# Frozen Overhauser field: Kubo–Toyabe decay to one third

## Statement

A central spin 1/2 with operator $\mathbf S=\boldsymbol\sigma/2$ is coupled to nuclei $k$ of spin $I$. Spin operators are dimensionless, couplings are energies, and frequencies are angular. In zero applied field

$$H=\sum_k \mathbf S\cdot K_k\mathbf I_k=\hbar\,\boldsymbol\Omega\cdot\mathbf S,\qquad \boldsymbol\Omega=\frac1\hbar\sum_k K_k\mathbf I_k ,$$

with real $3\times3$ coupling matrices $K_k$. A scalar coupling is $K_k=A_k\mathbb 1$.

**Premises.**

1. The initial state is a product of a central-spin state and the maximally mixed nuclear state.
2. The nuclei are frozen: each $\mathbf I_k$ is replaced by a static classical vector of length $\sqrt{I(I+1)}$, with independent and uniformly distributed directions.
3. The couplings satisfy $\sum_kK_kK_k^T\propto\mathbb 1$.
4. $\boldsymbol\Omega$ has a Gaussian distribution. Step 2 derives this from premises 2 and 3 in the limit of many weak couplings.

**Result A, zero field.** Each component of $\boldsymbol\Omega$ has mean zero and variance

$$s^2=\frac{I(I+1)}{9\hbar^2}\sum_k\mathrm{Tr}\,K_kK_k^T,\qquad\text{for scalar coupling}\quad s^2=\frac{I(I+1)}{3\hbar^2}\sum_kA_k^2 .$$

For $\langle S_z(0)\rangle\neq0$ the polarization is

$$P(t)=\frac{\langle S_z(t)\rangle}{\langle S_z(0)\rangle}=\frac13+\frac23\,(1-s^2t^2)\,e^{-s^2t^2/2}.$$

It has its minimum at $st=\sqrt3$ and tends to $1/3$ as $t\to\infty$.

The polarization falls almost to zero, to 0.0358 at the minimum, and then recovers to level off at $1/3$. The plot shows $P$ in zero applied field against the scaled time $st$, so the same curve holds for every width $s$.

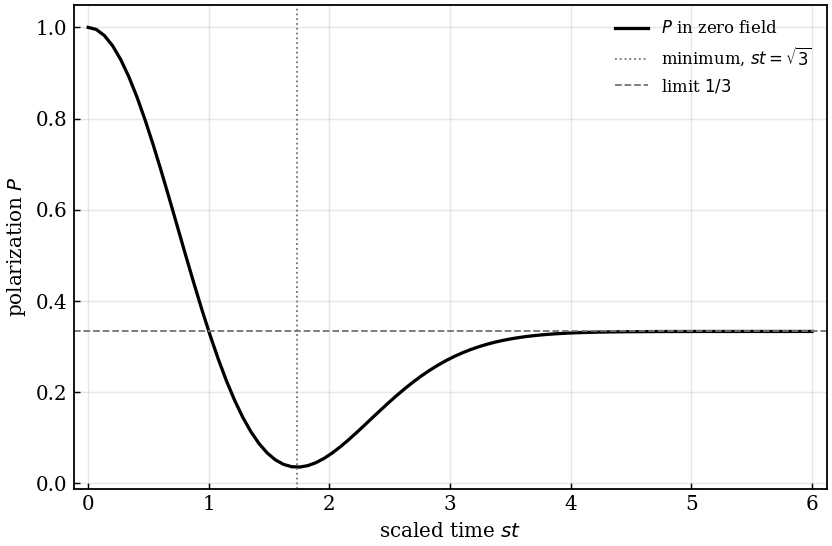

**Result B, exact reduced equation.** The averaged density matrix $\rho$ of the central spin obeys

$$\dot\rho=\frac{\Gamma(t)}4\sum_{i=x,y,z}(\sigma_i\rho\sigma_i-\rho),\qquad \Gamma(t)=-\frac{\dot P}{P}=\frac{2s^2t\,(3-s^2t^2)\,e^{-s^2t^2/2}}{3P(t)} .$$

**Result C, strong transverse field.** Let an applied field along $z$ add $\hbar\omega_0S_z$ to $H$, with the initial polarization along $x$ and $\boldsymbol\Omega$ still frozen. For $\omega_0\to\infty$ at fixed $s$ and $t$, the precession signal has the envelope $e^{-s^2t^2/2}$. Its $1/e$ time is $T_2^*=\sqrt2/s$. For $N$ equal scalar couplings $A_k=A/N$, where $A=\sum_kA_k$ is the total coupling,

$$T_2^*=\frac{\hbar}{A}\sqrt{\frac{6N}{I(I+1)}}\ \propto\ \frac{\sqrt N}{A}.$$

## Proof

**Step 1: variance.** In the maximally mixed state, rotational invariance gives $\langle I_aI_b\rangle=C\delta_{ab}$. The trace over $a=b$ gives $3C=I(I+1)$. The classical vectors of premise 2 have the same second moments. Different nuclei are independent and have zero mean, so

$$\langle\Omega_a\Omega_b\rangle=\frac{I(I+1)}{3\hbar^2}\Big(\sum_kK_kK_k^T\Big)_{ab}=s^2\delta_{ab}$$

by premise 3. One third of the trace is the stated $s^2$. For scalar coupling $\mathrm{Tr}\,K_kK_k^T=3A_k^2$.

**Step 2: Gaussian limit.** For a real vector $\mathbf q$ put $x_k=\sqrt{I(I+1)}\,|K_k^T\mathbf q|/\hbar$. The average over the direction of one nuclear vector is

$$\frac12\int_{-1}^{1}e^{ix_ku}\,du=\frac{\sin x_k}{x_k},\qquad \ln\frac{\sin x_k}{x_k}=-\frac{x_k^2}{6}+O(x_k^4).$$

By independence the logarithms add. Step 1 gives $\sum_kx_k^2/6=s^2q^2/2$. The remainder is bounded by a constant times $(\max_kx_k^2)\sum_kx_k^2$. It vanishes when the largest coupling tends to zero at fixed $s$. Hence

$$\big\langle e^{i\mathbf q\cdot\boldsymbol\Omega}\big\rangle\to e^{-s^2q^2/2},$$

and Lévy's continuity theorem gives convergence to the isotropic Gaussian density

$$p(\boldsymbol\Omega)=(2\pi s^2)^{-3/2}e^{-\Omega^2/2s^2}.$$

**Step 3: precession in one field.** Heisenberg's equation and $[S_i,S_j]=i\epsilon_{ijk}S_k$ give $\dot{\mathbf S}=\boldsymbol\Omega\times\mathbf S$. With $\Omega=|\boldsymbol\Omega|$ and $\mathbf n=\boldsymbol\Omega/\Omega$, the solution is $\mathbf S(t)=R\,\mathbf S(0)$, where

$$R=\mathbf n\mathbf n^T+(\mathbb 1-\mathbf n\mathbf n^T)\cos\Omega t+[\mathbf n]_\times\sin\Omega t$$

and $[\mathbf n]_\times\mathbf v=\mathbf n\times\mathbf v$. The three terms have traces $1$, $2\cos\Omega t$ and $0$.

**Step 4: average over directions.** Since $p$ is isotropic, $Q\langle R\rangle Q^T=\langle R\rangle$ for every rotation $Q$. A $3\times3$ matrix that commutes with all rotations is a multiple of the identity, so $\langle R\rangle=P(t)\mathbb 1$. The trace gives

$$P(t)=\frac13+\frac23\langle\cos\Omega t\rangle .$$

The term $1/3$ is the mean squared projection of the initial spin direction on the field axis.

**Step 5: average over magnitudes.** Integration of $p$ over directions, with the even integrand extended to negative $\Omega$, gives

$$\langle\cos\Omega t\rangle=\frac{1}{\sqrt{2\pi}\,s^3}\int_{-\infty}^{\infty}\Omega^2e^{-\Omega^2/2s^2}\cos\Omega t\,d\Omega .$$

The Gaussian integral

$$J(t)=\int_{-\infty}^{\infty}e^{-\Omega^2/2s^2}\cos\Omega t\,d\Omega=\sqrt{2\pi}\,s\,e^{-s^2t^2/2}$$

may be differentiated twice under the integral sign, because the integrands are dominated by integrable Gaussians times powers. Therefore

$$\langle\cos\Omega t\rangle=-\frac{J''(t)}{\sqrt{2\pi}\,s^3}=(1-s^2t^2)e^{-s^2t^2/2}.$$

Insertion in Step 4 proves the formula for $P$.

**Step 6: minimum and limit.** With $x=st$,

$$\frac{dP}{dx}=\frac23\,x\,(x^2-3)\,e^{-x^2/2}.$$

This is negative for $0<x<\sqrt3$ and positive for $x>\sqrt3$, so $x=\sqrt3$ is the global minimum for $t\ge0$. Its value is

$$P_{\min}=\frac13-\frac43e^{-3/2}.$$

The exponential series gives $e^{3/2}>1+\frac32+\frac98+\frac9{16}=\frac{67}{16}>4$, hence $P_{\min}>0$. As $x\to\infty$ the Gaussian factor removes the second term of $P$, which leaves $1/3$. This completes Result A.

**Step 7: reduced equation.** Write $\rho=\frac12(\mathbb 1+\mathbf b\cdot\boldsymbol\sigma)$. Step 4 gives $\mathbf b(t)=P(t)\mathbf b(0)$. Since $P>0$, division by $P$ is allowed at every $t\ge0$, and $\dot{\mathbf b}=-\Gamma\mathbf b$. The Pauli identity

$$\sum_i(\sigma_i\sigma_j\sigma_i-\sigma_j)=-4\sigma_j$$

turns this into Result B, and the identity matrix gives zero on both sides. Step 6 supplies the explicit $\Gamma$. It is negative for $st>\sqrt3$, where the polarization recovers.

**Step 8: strong transverse field.** The total precession vector is $\mathbf W=\omega_0\hat{\mathbf z}+\boldsymbol\Omega$. The rotation of Step 3, now about $\mathbf W$, gives

$$\frac{S_x(t)}{S_x(0)}\to m_x^2+(1-m_x^2)\cos Wt,\qquad m_x=\frac{\Omega_x}{W},$$

for the spin expectation value in one field. At fixed $\boldsymbol\Omega$ and $\omega_0\to\infty$, $m_x\to0$ and

$$W-(\omega_0+\Omega_z)=\frac{\Omega_x^2+\Omega_y^2}{W+\omega_0+\Omega_z}\to0 .$$

The signal is bounded by one, so dominated convergence allows the limit inside the average. The difference between the averaged signal and $\langle\cos[(\omega_0+\Omega_z)t]\rangle$ tends to zero. Because $\Omega_z$ is symmetrically distributed,

$$\langle\cos[(\omega_0+\Omega_z)t]\rangle=\cos(\omega_0t)\,\langle\cos\Omega_zt\rangle=\cos(\omega_0t)\,e^{-s^2t^2/2}.$$

The envelope equals $1/e$ at $t=\sqrt2/s$. For $A_k=A/N$, Result A gives $s=(A/\hbar)\sqrt{I(I+1)/(3N)}$, from which the stated $T_2^*$ follows. $\blacksquare$

## Numerical illustration: a muon in a model metal line

A positive muon rests at an octahedral interstitial site of a model fcc metal line at 40 K in zero applied field. The model assumes the following:

- The muon couples to its six nearest nuclei alone, by the magnetic dipole interaction.
- The nuclei have assumed spin $I=$ 1.5 and assumed $g$ factor $g_n=$ 1.5. They lie at the assumed distance $r=$ 0.18 nm along $\pm x,\pm y,\pm z$.
- The muon moment is assumed to be $m=$ 8.9 nuclear magnetons $\mu_N$.
- The nuclei are frozen, and the six-nucleus field is replaced by a Gaussian field of the same covariance.

**Coupling.** The moment operators are $2m\mu_N\mathbf S$ and $g_n\mu_N\mathbf I_k$. With $\mathbf e_k$ the unit vector to nucleus $k$,

$$K_k=D(\mathbb 1-3\mathbf e_k\mathbf e_k^T),\qquad D=\frac{\mu_0}{4\pi r^3}\,2m\,g_n\,\mu_N^2 .$$

This gives $D/\hbar=$ 1.11 × 10⁵ s⁻¹.

**Field width.** Since $K_kK_k^T=D^2(\mathbb 1+3\mathbf e_k\mathbf e_k^T)$, the six nuclei give $\sum_kK_kK_k^T=12D^2\,\mathbb 1$. Premise 3 holds, and

$$s=\frac{2D}{\hbar}\sqrt{I(I+1)} .$$

The width is $s=$ 4.29 × 10⁵ s⁻¹.

**Thermal state.** Each dipole term has operator norm at most $2DI$, so the eigenvalues of $H$ span at most $24DI$. Any two Boltzmann weights of $H$ therefore differ by a factor of at most $e^{y}$ with $y=24DI/(k_BT)=$ 7.61 × 10⁻⁷. Premise 1 takes the nuclear state as maximally mixed and leaves the muon state free.

**Polarization.** The minimum lies at $t_{\min}=\sqrt3/s=$ 4.04 × 10⁻⁶ s. Results A and B give:

| Time (s) | $P$ | $\Gamma$ (s⁻¹) |
|---|---|---|
| 2 × 10⁻⁶ | 0.455 | 8.44 × 10⁵ |
| 4.04 × 10⁻⁶ | 0.0358 | 0 |
| 6 × 10⁻⁶ | 0.197 | −4.94 × 10⁵ |

The negative rate in the last row marks the recovery of the model polarization towards $1/3$.